APPENDIX. TRACE SUM RULE FOR THE DEPOLARISATION TENSOR OF A BODY OF ANY SHAPE

1. Premises and conventions

A body occupies a bounded region D of volume V > 0. Its polarisation P is uniform inside D and zero outside. The surroundings are vacuum, there is no free charge anywhere, and the fields are static. SI units are used. The electric field E need not be uniform inside the body.

The shape enters through the indicator function χ(r), equal to 1 in D and 0 elsewhere. The Fourier convention is

f(k) = ∫ d³r f(r) exp(−i k·r),  f(r) = ∫ d³k/(2π)³ f(k) exp(i k·r).

The transform of χ is the shape transform

S(k) = ∫_D d³r exp(−i k·r),  S(0) = V.

Angle brackets denote the average over D. The depolarisation tensor N is defined by

⟨E_i⟩ = −(1/ε₀) Σ_j N_ij P_j.  (1)

The field sought is the square-integrable solution of the two equations

curl E = 0,  div(ε₀E + χP) = 0.  (2)

2. The field in k-space

The transform of curl E = 0 is k × E(k) = 0. For k ≠ 0 the vector E(k) is therefore parallel to k, so E(k) = k g(k) with a scalar g. The second equation in (2) becomes

k·[ε₀ k g(k) + P S(k)] = 0,

which gives g(k) = −(k·P) S(k)/(ε₀k²), and hence

E(k) = −k (k·P) S(k)/(ε₀k²).  (3)

The point k = 0 has zero measure and does not contribute to the integrals below. Since |k (k·P)|/k² ≤ |P|, the magnitude of E(k) is at most |P||S(k)|/ε₀. The function χ is square-integrable, so S is too by Parseval's theorem, and so is E. Equation (3) thus gives a square-integrable solution, and the steps leading to it show that there is no other.

3. The volume average

The average of E over the body is an integral over all space weighted with χ:

⟨E_i⟩ = (1/V) ∫ d³r χ(r) E_i(r).

Because χ is real, Parseval's theorem for two functions turns this into

⟨E_i⟩ = (1/V) ∫ d³k/(2π)³ S*(k) E_i(k).

Inserting (3) and comparing with (1) gives

N_ij = (1/V) ∫ d³k/(2π)³ |S(k)|² k_i k_j/k².  (4)

4. Symmetry, positivity and trace

Symmetry. Exchanging i and j leaves k_i k_j unchanged, so N_ij = N_ji. The integrand is real, so N is real.

Positivity. For any real unit vector u,

Σ_ij u_i N_ij u_j = (1/V) ∫ d³k/(2π)³ |S(k)|² (u·k)²/k² ≥ 0.

The value zero is excluded. S is continuous because D is bounded, and S(0) = V > 0, so |S|² is positive in a neighbourhood of k = 0. There (u·k)² vanishes only on a plane, which has zero measure. All three eigenvalues of N are therefore positive.

Trace. For k ≠ 0 the sum k_x² + k_y² + k_z² divided by k² is 1. Hence

N_xx + N_yy + N_zz = (1/V) ∫ d³k/(2π)³ |S(k)|².

By Parseval's theorem the integral equals ∫ d³r χ². Since χ² = χ, this is V, and

N_xx + N_yy + N_zz = 1.  (5)

This is the sum rule. No property of the shape entered beyond the premises of Section 1. Since the eigenvalues are positive and add up to 1, each of them lies between 0 and 1.

5. Consequences of rotational symmetry

Let a rotation R, followed if necessary by a translation d, map the body onto itself. Substituting r = Rr′ + d in the definition of S gives

S(Rk) = exp(−i Rk·d) S(k),

so |S(Rk)|² = |S(k)|². The substitution k = Rk′ in (4) then yields

N = R N Rᵀ.  (6)

A half-turn about z reverses x and y. Equation (6) then gives N_xz = −N_xz and N_yz = −N_yz, so both vanish. A half-turn about x gives N_xy = 0 in the same way.

Cubic symmetry. The rotations of a body with cubic symmetry include the half-turns about the three cube axes and the threefold rotation that permutes x, y and z cyclically. The half-turns make N diagonal, and the threefold rotation makes its diagonal elements equal. By (5) each of them is 1/3.

Square plate. Let the plate have edges a, a and t along x, y and z. The half-turns about x and z make N diagonal, and the quarter-turn about z gives N_xx = N_yy. Writing N∥ for this common value and N⊥ for N_zz, one obtains from (5)

N∥ = (1 − N⊥)/2.  (7)

One element thus determines the whole tensor.

6. The element N⊥ from surface charge

Let P point along z. The bound surface charge density is the component of P along the outward normal: +P on the top face, −P on the bottom face, and zero on the side walls. The Coulomb field of these two sheets satisfies (2). It is square-integrable, because its singularities at the sheet edges are logarithmic and the total charge is zero, so that it falls off at least as 1/r³. By Section 2 it is the field (3).

With the potential φ defined by E = −grad φ, integration along z gives

⟨E_z⟩ = (1/V) ∫ dx dy [φ(bottom) − φ(top)].

Let ρ be the lateral distance between two points of the square. Coulomb's law gives

∫ dx dy φ(top) = P J/(4πε₀),  J = ∫ dx dy ∫ dx′ dy′ [1/ρ − 1/√(ρ² + t²)].

The integral of φ(bottom) has the same size and the opposite sign. Therefore ⟨E_z⟩ = −P J/(2πε₀V), and by (1)

N⊥ = J/(2πV).  (8)

The integrand of J depends on |x − x′| and |y − y′| alone. For such a function f,

∫₀ᵃ dx ∫₀ᵃ dx′ f(|x − x′|) = 2 ∫₀ᵃ dx (a − x) f(x),

because the separation x occurs with weight 2(a − x). Applying this to both directions, setting x = av, y = aw and τ = t/a, and using V = a²t, one finds

N⊥ = [2/(πτ)] ∫₀¹dw ∫₀¹dv (1 − w)(1 − v) [1/√(v² + w²) − 1/√(v² + w² + τ²)].

The integral over v is elementary. Define

h(s) = ∫₀¹ dv (1 − v)/√(v² + s²) = arsinh(1/s) − √(1 + s²) + s.  (9)

The first term comes from the 1 in the numerator and the other two from −v. Then

N⊥ = [2/(πτ)] ∫₀¹ dw (1 − w) [h(w) − h(√(w² + τ²))].  (10)

For a polarisation along x the charged faces are rectangles with edges a and t, a distance a apart. The same steps, with y = av and z = tw, give

N∥ = (2τ/π) ∫₀¹ dw (1 − w) [h(τw) − h(√(1 + τ²w²))].  (11)

Equation (11) does not use the sum rule and can serve as a check on it. For τ = 1 the plate is a cube, (10) and (11) coincide, and their value is 1/3.

As the plate becomes thicker relative to its edge, N⊥ falls and N∥ rises; the two curves cross at the cube value 1/3, while the sum N⊥ + 2N∥ stays at 1. The elements are plotted against τ = t/a, the only parameter on which they depend, with N⊥ taken from (10) and N∥ independently from (11).

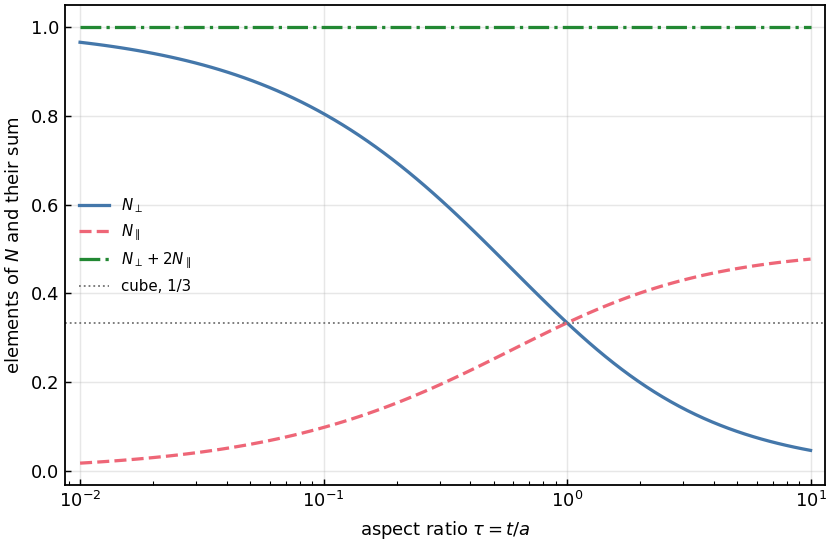

7. Numerical illustration: a square thin-film capacitor island

Consider the dielectric layer of a square capacitor island with edge a = 200 nm and thickness t = 20 nm. The model takes the layer without its electrodes, so that all six faces, the free side walls included, border vacuum and carry no free charge. The uniform polarisation has the assumed magnitude P = 0.001 C/m².

The aspect ratio is τ = 0.100. Equation (10) gives

N⊥ = 0.8051.

The sum rule in the form (7) then gives, without a further integral,

N∥ = (1 − 0.8051)/2 = 0.09746.

Direct evaluation of (11) gives 0.09746, in agreement with the sum rule.

By (1) the mean field opposes P when P lies along x, y or z. Its magnitude is

P along z: N⊥P/ε₀ = 9.09 × 10⁷ V/m,
P along x or y: N∥P/ε₀ = 1.10 × 10⁷ V/m.

Turning the polarisation from the film normal to an in-plane edge direction thus reduces the mean depolarising field of this model island by a factor of 8.26. The three magnitudes for P along x, y and z add up to P/ε₀ = 1.13 × 10⁸ V/m, a sum that by (5) is independent of a and t.